# Electrothermal feedback in a bolometer pixel: limits and scaling

## What can the answer depend on?

**Student:** A vanadium oxide film loses resistance as it warms. Bias it, it heats, the resistance drops, more current flows, and it heats more. Why doesn't every biased pixel run away?

**Lecturer:** Your third step assumes that the current may rise. Under constant current it can't, and the Joule power $I^2R$ falls when $R$ falls. So the circuit belongs in the heat balance. Put a source voltage $V_b$ in series with a load $R_L$ and the bolometer $R$, and let $\theta$ be the pixel's temperature above its unbiased value:

$$C\frac{d\theta}{dt}=P(\theta)+q-G\theta,\qquad P=\frac{V_b^2R}{(R+R_L)^2}.$$

Here $C$ is the heat capacity, $G$ the thermal conductance to the substrate and $q$ a small change in absorbed infrared power. I take $C$ and $G$ constant, and for now the circuit follows $R$ instantly.

**Student:** Before any calculus, what do the units say?

**Lecturer:** Seven quantities matter for a time constant $\tau$: $\tau, C, G, P, R, R_L$ and $\alpha=R^{-1}dR/d\theta$. Their units are built from four independent ones: power, temperature, time and resistance. Three dimensionless groups remain, so

$$\frac{G\tau}{C}=\Phi\!\left(\frac{\alpha P}{G},\frac{R_L}{R}\right).$$

**Student:** That doesn't tell me whether feedback speeds the pixel up or destroys it.

**Lecturer:** Right, the derivative does. At fixed $V_b$ and $R_L$,

$$\frac{dP}{d\theta}=V_b^2\,\alpha R\,\frac{(R+R_L)-2R}{(R+R_L)^3}=\alpha P\,\frac{R_L-R}{R_L+R}.$$

A small deviation $\delta$ from the steady state then obeys $C\dot\delta=q-G_{\rm eff}\delta$, with

$$G_{\rm eff}=G-\alpha P\,\frac{R_L-R}{R_L+R}.$$

For $G_{\rm eff}>0$ the deviation decays exponentially with $\tau=C/G_{\rm eff}$. For $G_{\rm eff}<0$ it grows. The case $G_{\rm eff}=0$ needs higher orders, and we'll meet it below.

For a film with $\alpha=-a$, $a>0$, define $x=aP/G$, $\ell=R_L/R$ and $\tau_0=C/G$. Then

$$\frac{G_{\rm eff}}{G}=\frac{\tau_0}{\tau}=1+x\,\frac{\ell-1}{\ell+1}.$$

## Large, matched and small load

**Student:** So constant current means $\ell\to\infty$. How large is infinite?

**Lecturer:** Rewrite the result as $G_{\rm eff}/G=(1+x)-2x/(\ell+1)$. The limits at fixed $x$ are

| Load | $G_{\rm eff}/G$ with leading correction |
|---|---|
| $\ell\gg1$, constant current | $1+x-2x/\ell$ |
| $\ell$ near 1, matched | $1+x(\ell-1)/2$ |
| $\ell\ll1$, constant voltage | $1-x+2x\ell$ |

The feedback changes sign at $\ell=1$. If $G_{\rm eff}$ may fall short of its constant-current value by a fraction $\epsilon$, the load must satisfy

$$\ell\ge\frac{2x}{\epsilon(1+x)}-1.$$

**Student:** And a film with positive $\alpha$?

**Lecturer:** Replace $\alpha$ by $-\alpha$ and $\ell$ by $1/\ell$: $G_{\rm eff}$ is unchanged. The two source types trade roles.

## Weak and strong constant current

**Student:** But $x$ contains $P$, and $P$ depends on the heating. You've hidden the hard part in $x$.

**Lecturer:** Then let's find it. Assume $a$ is constant over the temperature excursion, so $R=R_0e^{-a\theta}$, with $R_0$ the unbiased resistance. At $q=0$ the steady balance is $P=G\theta$, hence $x=a\theta$. Constant current gives

$$xe^{x}=\lambda,\qquad \lambda=\frac{aI^2R_0}{G},\qquad x=W(\lambda),$$

where $W$ is the principal Lambert function. The left side rises from zero without bound, so each current has one steady state, and $G_{\rm eff}=G(1+x)$ is positive there.

For small $\lambda$, expand $xe^x=x+x^2+\dots$ and invert:

$$x=\lambda-\lambda^2+O(\lambda^3),\qquad \frac{\tau}{\tau_0}=1-\lambda+2\lambda^2+O(\lambda^3).$$

For large $\lambda$, write $L=\ln\lambda$, so $x=L-\ln x$. Iterating from $x\approx L$ yields

$$x\simeq L-\ln L+\frac{\ln L}{L},\qquad \frac{\tau}{\tau_0}\simeq\frac1L\left(1+\frac{\ln L-1}{L}\right).$$

**Student:** So doubling a large current hardly doubles the speed.

**Lecturer:** Correct: at leading order it adds $2\ln2$ to $x$. The crossover is $x=1$, where $\lambda=e$ and feedback equals the bare conductance. The voltage also peaks there. From $V^2=PR=(GR_0/a)\,xe^{-x}$ and $I^2\propto xe^x$,

$$\frac{d\ln V}{d\ln I}=\frac{1-x}{1+x},\qquad V_{\rm pk}=\sqrt{\frac{GR_0}{ea}}.$$

**Student:** A falling voltage at rising current is negative differential resistance. Surely that's unstable?

**Lecturer:** Not with a constant current and an instant circuit, since $G_{\rm eff}=G(1+x)>0$ on both sides of the peak. Hold the voltage instead, and the condition becomes $xe^{-x}=\mu$ with $\mu=aV^2/(GR_0)$. There is no steady state for $\mu>1/e$. Just below, set $x=1-s$: then $e\mu=(1-s)e^s=1-s^2/2+O(s^3)$. On the stable branch

$$\tau\simeq\frac{\tau_0}{\sqrt{2(1-e\mu)}},$$

which diverges at the same voltage $V_{\rm pk}$.

## How little load prevents runaway?

**Student:** Between those limits, does runaway disappear at $R_L=R$?

**Lecturer:** The sign of the feedback changes there, but runaway can disappear earlier, because $G$ helps. Fix the load by $r=R_L/R_0$, so $\ell=re^x$. The heat balance gives

$$v=\frac{aV_b^2}{GR_0}=xD(x),\qquad D=e^{-x}+2r+r^2e^x,$$

and differentiation gives

$$\frac{d\ln v}{d\ln x}=1+x\,\frac{re^x-1}{re^x+1}=\frac{G_{\rm eff}}{G}.$$

A steady state decays exponentially precisely where $v$ rises with nonzero slope. The slope vanishes when

$$r=h(x)=e^{-x}\,\frac{x-1}{x+1}.$$

Setting $d\ln h/dx=-1+2/(x^2-1)$ to zero gives the maximum of $h$ at $x=\sqrt3$:

$$r_c=e^{-\sqrt3}(2-\sqrt3)=0.0474.$$

For $r>r_c$, $G_{\rm eff}$ is positive at every bias. For $0<r<r_c$, a band of $x$ is unstable. As $r\to0$ its edges are

$$x_1\simeq1+2er,\qquad x_2\simeq\ln\frac1r-\frac{2}{\ln(1/r)}.$$

The first follows from $h(1+s)\simeq s/(2e)$, the second from $\ln h\simeq-x-2/x$.

With half the critical load, the curve rises, falls and rises again, and its falling stretch is the unstable band; at $r=r_c$ that stretch has shrunk to a single level point at $x=\sqrt3$, and with the largest load the curve rises throughout. Plotted is the steady-state bias number $v$ against the self-heating $x$, with $r$ held fixed along each curve at $r_c/2$, $r_c$ or $3r_c/2$.

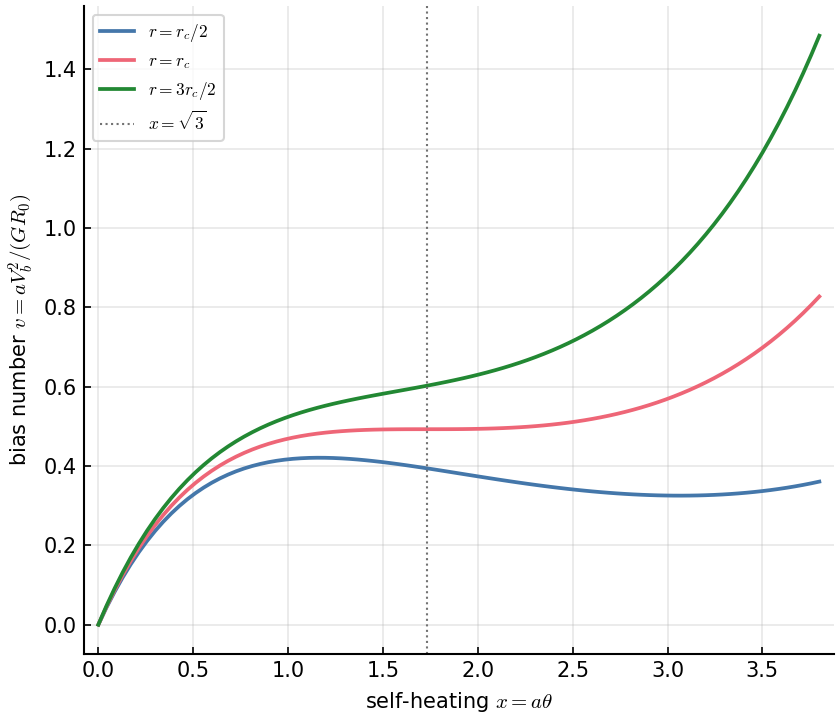

**Student:** What about exactly $r=r_c$ and $x=\sqrt3$? There $G_{\rm eff}=0$, so I'd call it unstable.

**Lecturer:** Follow the nonlinear equation. With $v_0$ the applied bias number,

$$\tau_0\dot x=\frac{v_0}{D(x)}-x=\frac{v_0-v(x)}{D(x)}.$$

At that point $v'=v''=0$. With $\ell=2-\sqrt3$,

$$\frac{v'''}{D}=\frac{(3-\sqrt3)+\ell^2(3+\sqrt3)}{(1+\ell)^2}=1.$$

For $\delta=x-\sqrt3$ this leaves, at leading order,

$$\tau_0\dot\delta=-\frac{\delta^3}{6},\qquad \delta(t)=\frac{\delta_0}{\sqrt{1+\delta_0^2t/(3\tau_0)}}.$$

The state is stable, but the return is algebraic. So $G_{\rm eff}>0$ is the condition for exponential stability; a zero must be settled by the higher orders.

## Slow and fast signals

**Student:** If constant current makes the pixel faster, I'll raise the current until the frame rate is happy.

**Lecturer:** Check the signal first. For $q\propto e^{i\omega t}$ at constant current, the voltage change per absorbed power is

$$S=\frac{\alpha IR}{G_{\rm eff}+i\omega C}.$$

With $w=\omega\tau_0$ and the self-heated $R$,

$$|S|=\sqrt{\frac{aR_0}{G}}\;\sqrt{\frac{xe^{-x}}{(1+x)^2+w^2}}.$$

At fixed bias, the factor $[(1+x)^2+w^2]^{-1/2}$ has the limits

$$\frac{1}{1+x}\left[1-\frac{w^2}{2(1+x)^2}\right]\quad(w\ll1+x),\qquad \frac1w\left[1-\frac{(1+x)^2}{2w^2}\right]\quad(w\gg1+x).$$

They cross at $w=1+x$. The leading fast response, $aIR/(\omega C)$, no longer contains $G_{\rm eff}$.

**Student:** Then which current gives the largest signal?

**Lecturer:** Set the derivative of $\ln|S|^2$ with respect to $x$ to zero:

$$w^2=\frac{(1+x)(x^2+2x-1)}{1-x}.$$

On $\sqrt2-1\le x<1$ the right side rises from zero to infinity, so each frequency has one optimum. Its limits are

$$x_{\rm opt}\simeq\sqrt2-1+\frac{2-\sqrt2}{4}w^2\quad(w\ll1),\qquad x_{\rm opt}\simeq1-\frac4{w^2}\quad(w\gg1).$$

Halfway between the end values, $x=1/\sqrt2$ and $w=(1+1/\sqrt2)\sqrt{2\sqrt2-1}=2.31$.

## When the electrical node is slow

**Student:** You keep saying "instant circuit". The readout line has capacitance. Doesn't that ruin the constant current?

**Lecturer:** It can. Put $C_e$ in parallel with the bolometer and feed both from a constant current:

$$C_e\dot V=I-\frac VR,\qquad C\dot\theta=\frac{V^2}{R}-G\theta.$$

Let $\varepsilon=RC_e/\tau_0$, with $R$ at the operating point. For the scaled deviations $p=\delta V/V$ and $s=a\,\delta\theta$,

$$\tau_0\frac{d}{dt}\begin{pmatrix}p\\s\end{pmatrix}=\begin{pmatrix}-1/\varepsilon&-1/\varepsilon\\2x&x-1\end{pmatrix}\begin{pmatrix}p\\s\end{pmatrix}.$$

The determinant is $(1+x)/\varepsilon>0$. Exponential stability therefore requires a negative trace:

$$x<1+\frac1\varepsilon.$$

**Student:** So $G_{\rm eff}>0$ wasn't sufficient after all.

**Lecturer:** It was sufficient under its premise, an instant circuit. For decay as $e^{-yt/\tau_0}$, the matrix gives

$$y^2-\left(\frac1\varepsilon+1-x\right)y+\frac{1+x}{\varepsilon}=0.$$

For $\varepsilon\ll1$ at fixed $x$, the slow root is $y\simeq(1+x)(1+2\varepsilon x)$: the constant-current result and its correction. For $\varepsilon\gg1$ and fixed $x<1$, the faster root is

$$y\simeq1-x-\frac{2x}{\varepsilon(1-x)}.$$

Its leading term is the constant-voltage result. The capacitor holds the voltage while the pixel warms. For $x\le1$ the pixel remains stable at any $C_e$; for $x>1$ the stability boundary is $\varepsilon=1/(x-1)$.

## A vanadium oxide pixel in numbers

**Student:** Enough letters. What does a pixel do?

**Lecturer:** Take a model vanadium oxide pixel with these assumed parameters: $R_0=100$ kΩ, $a=0.02$ K$^{-1}$, $G=100$ nW/K and $C=1$ nJ/K. The results belong to this model. Its bare time constant is $\tau_0=10$ ms. Under continuous constant current:

| $I$ (µA) | $\lambda$ | $\theta$ (K) | $G_{\rm eff}/G$ | $\tau$ (ms) |
|---|---|---|---|---|
| 1 | 0.0200 | 0.981 | 1.02 | 9.81 |
| 5 | 0.500 | 17.6 | 1.35 | 7.40 |
| 20 | 8 | 80.3 | 2.61 | 3.84 |

**Student:** Do your expansions reproduce the first and last rows?

**Lecturer:** In the first row, $\lambda-\lambda^2$ gives $x=0.0196$, against 0.0196 from the full equation. In the last row, the three-term logarithmic formula gives 1.70, against 1.61. The crossover $x=1$ lies at 11.7 µA, where the voltage peaks at 0.429 V.

**Student:** And the load for the middle row?

**Lecturer:** The heated resistance is 70.3 kΩ. To keep $G_{\rm eff}$ within 1 % of its constant-current value at this operating point, $R_L$ must be at least 3590 kΩ. Preventing a vanishing or negative $G_{\rm eff}$ at every bias asks for less: $R_L>r_cR_0=4.74$ kΩ.

**Student:** Should I raise the current from 5 µA?

**Lecturer:** For slow signals, the optimum $x=\sqrt2-1$ lies at 5.60 µA, with $|S|=52.3$ kV/W. At 5 µA you have 52.0 kV/W. The optimum reaches the halfway value $x=1/\sqrt2$ at a signal frequency of 36.7 Hz.

**Student:** And my readout line?

**Lecturer:** With an assumed node capacitance of 10 pF, the middle row has $\varepsilon=7.03 \times 10^{-5}$. The fractional correction to its thermal decay rate is $2\varepsilon x=4.95 \times 10^{-5}$. Since $x<1$ there, more capacitance would slow the circuit but could not destabilise it. At $x=2$ the boundary is $\varepsilon=1$, which this model reaches at $C_e=0.739$ µF.

**Student:** So my runaway argument was a constant-voltage argument.

**Lecturer:** Yes, and it also needed $x>1$. With an instant circuit and constant current, the same negative $\alpha$ gives $G_{\rm eff}=G+aP$: a stable pixel with a shorter time constant.